# Deprotection rate of a hopping acid: a two-site model and the cubic lattice

In the resist model treated here, an acid deprotects the site it occupies, survives the reaction and moves on. A site can be deprotected once, so time spent on sites that have already reacted yields nothing. The long-time deprotection rate per acid is

$$
r_\infty=\frac{k}{1+Gk/H}, \tag{1}
$$

where $k$ is the reaction rate on a protected site, $H$ is the total hop rate and $G$ is the mean number of visits to a visited site. We derive Eq. (1) first in a model that tracks two sites, and then on the infinite simple cubic lattice, where $G$ = 1.516.

## Premises and conventions

1. There is one acid, and it is not consumed, quenched or lost. At $t=0$ every site is protected.
2. The acid hops at the constant total rate $H$, whatever the chemical state of the sites. Each stay lasts an exponentially distributed time with mean $1/H$.
3. While the acid occupies a protected site, it deprotects that site at the constant rate $k$. The reaction is irreversible and does not move the acid.

A *visit* is one uninterrupted stay on a site. The count $G$ includes the first visit and runs over unlimited time.

Let $N(t)$ be the mean number of sites deprotected by time $t$, and let $u(t)$ be the probability that the occupied site is still protected. By premise 3 the deprotection rate is

$$
r(t)=\frac{dN}{dt}=k\,u(t).
$$

The task is therefore to find $u$. We write $x=k/H$ for the ratio of reaction rate to hop rate.

On a simple cubic lattice of spacing $a$, the acid hops to each of its six neighbors at rate $H/6$. In time $t$ it makes on average $Ht$ independent steps of length $a$, so its mean square displacement is $Ha^2t$. Equating this to $6Dt$ gives

$$
H=\frac{6D}{a^2}.
$$

Our model system is a bound acid, represented by such a walk with an assumed diffusion coefficient $D$ = 0.05 nm²/s and an assumed spacing $a$ = 0.8 nm. Then $H$ = 0.469 s⁻¹, and a stay lasts on average 2.13 s. All numerical results below belong to this model system.

## One site: no returns

Suppose first that every hop lands on a fresh site. It is then enough to track the occupied site. It changes from protected to deprotected at rate $k$, and a hop restores the protected state at rate $H$:

$$
\frac{du}{dt}=H(1-u)-ku .
$$

The steady state is $u_\infty=1/(1+x)$, so $r_\infty=k/(1+k/H)$. This is Eq. (1) with $G=1$, as it must be when each site is visited once.

For a return, the acid has to leave a site and stay somewhere from which it can come back. Two sites are therefore the smallest number that can show the role of $G$.

## Two sites: the smallest model with returns

Group the sites into pairs. At each hop the acid either moves to the partner of its present site, with probability $p<1$, or leaves the pair for good, with probability $q=1-p$. On leaving it lands on one site of a fresh pair, with both sites protected. The total hop rate remains $H$.

The present pair has four states. Label them $ij$, where $i$ refers to the occupied site and $j$ to its partner, with 1 for protected and 0 for deprotected. Three kinds of event change the state:

| Event | Rate | Effect |
|---|---|---|
| Reaction | $k$ | $11\to01$ and $10\to00$ |
| Hop within the pair | $pH$ | swaps the indices, $10\leftrightarrow01$ |
| Hop to a fresh pair | $qH$ | any state $\to11$ |

Balancing gain and loss for each state gives the master equation for the probabilities $P_{ij}$:

$$
\begin{aligned}
\dot P_{11}&=qH(1-P_{11})-kP_{11},\\
\dot P_{10}&=pHP_{01}-(H+k)P_{10},\\
\dot P_{01}&=kP_{11}+pHP_{10}-HP_{01},\\
\dot P_{00}&=kP_{10}-qHP_{00}.
\end{aligned} \tag{2}
$$

### Steady state

Set the time derivatives to zero and divide by $H$. The first line gives $P_{11}$ directly. The second gives $P_{10}=pP_{01}/(1+x)$, and inserting this in the third fixes $P_{01}$. The fourth gives $P_{00}=xP_{10}/q$. With the abbreviation $\Delta=1-p^2+x$,

$$
\begin{aligned}
P_{11}&=\frac{q}{q+x}, &\qquad P_{10}&=\frac{pqx}{(q+x)\Delta},\\
P_{01}&=\frac{qx(1+x)}{(q+x)\Delta}, &\qquad P_{00}&=\frac{px^2}{(q+x)\Delta}.
\end{aligned} \tag{3}
$$

The four probabilities add up to one. The occupied site is protected in states 11 and 10. Since $\Delta+px=(1+p)(q+x)$, the factor $q+x$ cancels in their sum:

$$
u_\infty=P_{11}+P_{10}=\frac{q\,(\Delta+px)}{(q+x)\Delta}=\frac{1-p^2}{1-p^2+x}.
$$

The long-time rate of the two-site model is thus

$$
r_\infty=\frac{k}{1+\dfrac{k}{(1-p^2)H}} . \tag{4}
$$

### Counting the visits

To compare Eq. (4) with Eq. (1), we find $G$ from the hopping alone. Let $f$ be the probability that the acid, having left a site, ever returns to it. The walk has no memory, so a visited site receives $n$ visits in all with probability $(1-f)f^{n-1}$. The mean is

$$
G=\sum_{n=1}^{\infty}n\,(1-f)f^{n-1}=\frac{1}{1-f}. \tag{5}
$$

In the two-site model a return takes two successive hops within the pair. Hence $f=p^2$ for either site, and

$$
G=\frac{1}{1-p^2}.
$$

With this $G$, Eq. (4) is Eq. (1), for every value of $k/H$ and every $p<1$.

The same counting explains the limit of fast reaction. The acid makes on average $1+p+p^2+\dots=1/q$ stays in a pair, which takes a time $1/(qH)$. It visits the entry site with certainty and the partner with probability $p$, so it finds on average $1+p$ distinct sites. New sites are therefore found at the rate $(1+p)qH=H/G$. For $k\to\infty$ each of them reacts on the first visit, and Eq. (4) indeed tends to $H/G$. This is the **diffusion limit**.

### Approach to the steady state

Let $v=P_{11}+P_{01}$ be the probability that the partner is protected. Adding the first line of Eq. (2) to the second, and then to the third, gives two closed equations:

$$
\dot u=qH+pHv-(H+k)u,\qquad \dot v=qH+pHu-Hv .
$$

The decay rates of this linear system are

$$
\lambda_\pm=H+\frac k2\pm\sqrt{\frac{k^2}{4}+p^2H^2}.
$$

The initial state $u=v=1$ implies $\dot u(0)=-k$. These conditions fix the two amplitudes:

$$
u(t)=u_\infty+A_+e^{-\lambda_+t}+A_-e^{-\lambda_-t},\qquad
A_\pm=\pm\frac{k-\lambda_\mp(1-u_\infty)}{\lambda_+-\lambda_-}.
$$

Integrating $ku(t)$ gives the number of deprotected sites,

$$
N(t)=r_\infty t+k\sum_\pm\frac{A_\pm}{\lambda_\pm}\left(1-e^{-\lambda_\pm t}\right). \tag{6}
$$

Using $\lambda_++\lambda_-=H(2+x)$ and $\lambda_+\lambda_-=H^2\Delta$, we find that the second term tends to the constant

$$
N_0=\frac{x^2(1+p^2)}{\Delta^2}.
$$

The start in fully protected surroundings thus adds a fixed number of sites to the steady growth $r_\infty t$.

## The general statement on the cubic lattice

On the infinite lattice the acid can return to any site of its past path. The problem can nevertheless be reduced to the history of a single site.

For a given path, the site occupied at time $t$ is still protected with probability $e^{-kT}$, where $T$ is the time the acid has spent there so far. Now read the path backwards from time $t$, measuring positions from that site. The hop times form a Poisson process, the steps are independent, and each step is as likely as its opposite. The reversed path therefore has the same statistics as a forward path. It follows that $T$ is distributed like $L(t)$, the time that a walk spends on its starting site up to time $t$:

$$
r(t)=k\left\langle e^{-kL(t)}\right\rangle . \tag{7}
$$

The brackets denote the average over paths.

As $t\to\infty$, $L(t)$ grows to the total time $L$ of all visits. During one visit, hopping and reaction compete, and a protected site stays protected with probability $H/(H+k)=1/(1+x)$. The durations of the visits are independent, so the site survives $n$ visits with probability $(1+x)^{-n}$. Averaging over the distribution of $n$ used in Eq. (5) gives

$$
\left\langle e^{-kL}\right\rangle=\sum_{n=1}^{\infty}\frac{(1-f)f^{n-1}}{(1+x)^n}=\frac{1-f}{1-f+x}=\frac{1}{1+Gx}. \tag{8}
$$

Equations (7) and (8) prove Eq. (1) for the infinite simple cubic lattice under premises 1 to 3. Equation (8) is the two-site result for $u_\infty$ with $p^2$ replaced by $f$.

Equation (7) also gives a bound for finite times. Since $L(t)$ cannot decrease, $r(t)$ falls monotonically from $k$ to $r_\infty$, and

$$
r_\infty t\le N(t)\le kt. \tag{9}
$$

### The value of G

The mean total time on the starting site is $G/H$. It is also the time integral of the probability of being on that site. Each Cartesian coordinate performs an independent one-dimensional walk with hop rate $H/3$. Such a walk is at its origin when it has made equally many steps in the two directions, which has probability $e^{-Ht/3}I_0(Ht/3)$, where $I_0$ is the modified Bessel function of order zero. With $s=Ht$,

$$
G=\int_0^\infty\left[e^{-s/3}I_0(s/3)\right]^3ds .
$$

The integrand falls as $s^{-3/2}$ at large $s$, so the integral converges. It is Watson's integral for the simple cubic lattice, with the closed form

$$
G=\frac{\sqrt6}{32\pi^3}\,\Gamma\!\left(\tfrac1{24}\right)\Gamma\!\left(\tfrac5{24}\right)\Gamma\!\left(\tfrac7{24}\right)\Gamma\!\left(\tfrac{11}{24}\right).
$$

This gives $G$ = 1.516, and by Eq. (5) a return probability $f=1-1/G$ = 0.3405.

## The two models compared in numbers

The two-site model has the same distribution of visits as the lattice if we choose $p^2=f$, that is, $p$ = 0.5836. We call this the matched model. With an assumed reaction rate $k$ = 1 s⁻¹, we have $x$ = 2.13, and Eq. (3) gives:

| State | Occupied site | Partner | Probability |
|---|---|---|---|
| 11 | protected | protected | 0.163 |
| 10 | protected | deprotected | 0.073 |
| 01 | deprotected | protected | 0.391 |
| 00 | deprotected | deprotected | 0.373 |

The acid spends a fraction $u_\infty$ = 0.236 of its time on protected sites, so it deprotects 0.236 sites per second. Equation (1) with the lattice value of $G$ gives the same rate, 0.236 s⁻¹.

Two other choices of $p$ show what the returns cost. The choice $p=0$ removes them altogether. The choice $p^2=1/6$, for which $G=6/5$, reproduces the lattice probability that a hop is undone by the next one. The following table lists $r_\infty$ in s⁻¹ for four assumed reaction rates.

| $k$ (s⁻¹) | No returns | Two sites, $p^2=1/6$ | Two sites, matched | Cubic lattice |
|---|---|---|---|---|
| 0.01 | 0.00979 | 0.00975 | 0.00969 | 0.00969 |
| 0.1 | 0.0824 | 0.0796 | 0.0756 | 0.0756 |
| 1 | 0.319 | 0.281 | 0.236 | 0.236 |
| 10 | 0.448 | 0.376 | 0.300 | 0.300 |
| $\to\infty$ | 0.469 | 0.391 | 0.309 | 0.309 |

Leaving out the returns overestimates the lattice rate by the factor $(1+Gx)/(1+x)$. This factor rises from 1 for slow reaction to $G$ in the diffusion limit.

The plot below shows $r_\infty$ against $k$ at fixed $H$ = 0.469 s⁻¹, with the tabulated values of the matched model as points that lie on the lattice curve. For slow reaction the three curves merge, since all tend to $r_\infty=k$. For fast reaction each levels off at its own diffusion limit, which the returns lower from 0.469 s⁻¹ to 0.391 s⁻¹ for $p^2=1/6$ and to 0.309 s⁻¹ on the lattice.

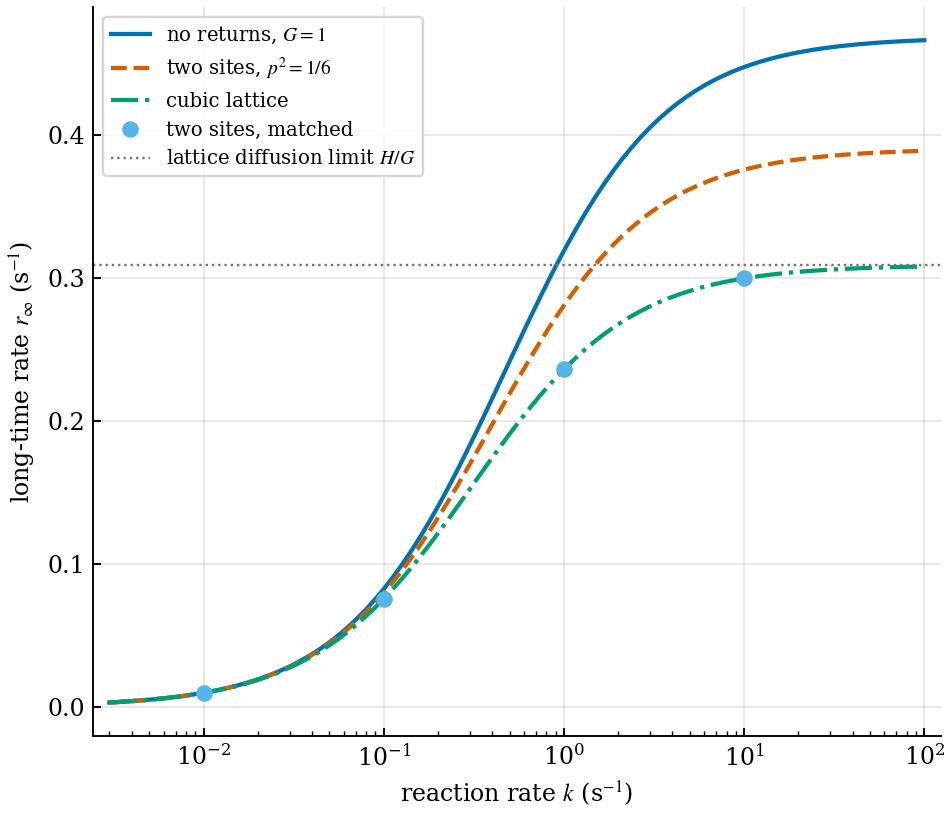

The matching equates the number of returns but not their timing. In the two-site model every return takes two hops. On the lattice, the return probability $f$ = 0.3405 is the sum of the probability $1/6$ of returning after two hops and the probability $f-1/6$ = 0.174 of first returning after a longer loop. The long-time rate is the same because Eq. (8) does not involve the time between visits.

For $k$ = 1 s⁻¹, the matched model has relaxation times $1/\lambda_+$ = 0.650 s and $1/\lambda_-$ = 2.51 s, and an offset $N_0$ = 0.782. In a bake of 60 s, Eq. (6) gives it 14.9 deprotected sites per acid. For the lattice, Eq. (9) guarantees a mean of at least 14.2 sites in the same bake.

## Which parameter controls the rate

Inverting Eq. (1) and inserting $H=6D/a^2$ gives

$$
\frac1{r_\infty}=\frac1k+\frac{Ga^2}{6D}.
$$

The time per deprotected site is the sum of a reaction time $1/k$ and the time $G/H$ needed to find a new site. For the model acid on the cubic lattice the second term is 3.23 s. The two terms are equal at $k=H/G$ = 0.309 s⁻¹, where the rate is half the diffusion limit.

At fixed spacing $a$, logarithmic differentiation gives the sensitivities

$$
\frac{\partial\ln r_\infty}{\partial\ln k}=\frac{1}{1+Gx},\qquad
\frac{\partial\ln r_\infty}{\partial\ln D}=\frac{Gx}{1+Gx}.
$$

They add up to one, and they equal the fractions of time that the acid spends on protected and on deprotected sites. At $k$ = 1 s⁻¹ they are 0.236 and 0.764, so the model acid responds more strongly to its mobility than to its reactivity. Doubling $k$ raises the long-time rate by 13.4%, whereas doubling $D$ raises it by 61.8%. At the assumed $D$ and $a$, no increase of $k$ can lift that rate above 0.309 sites per second.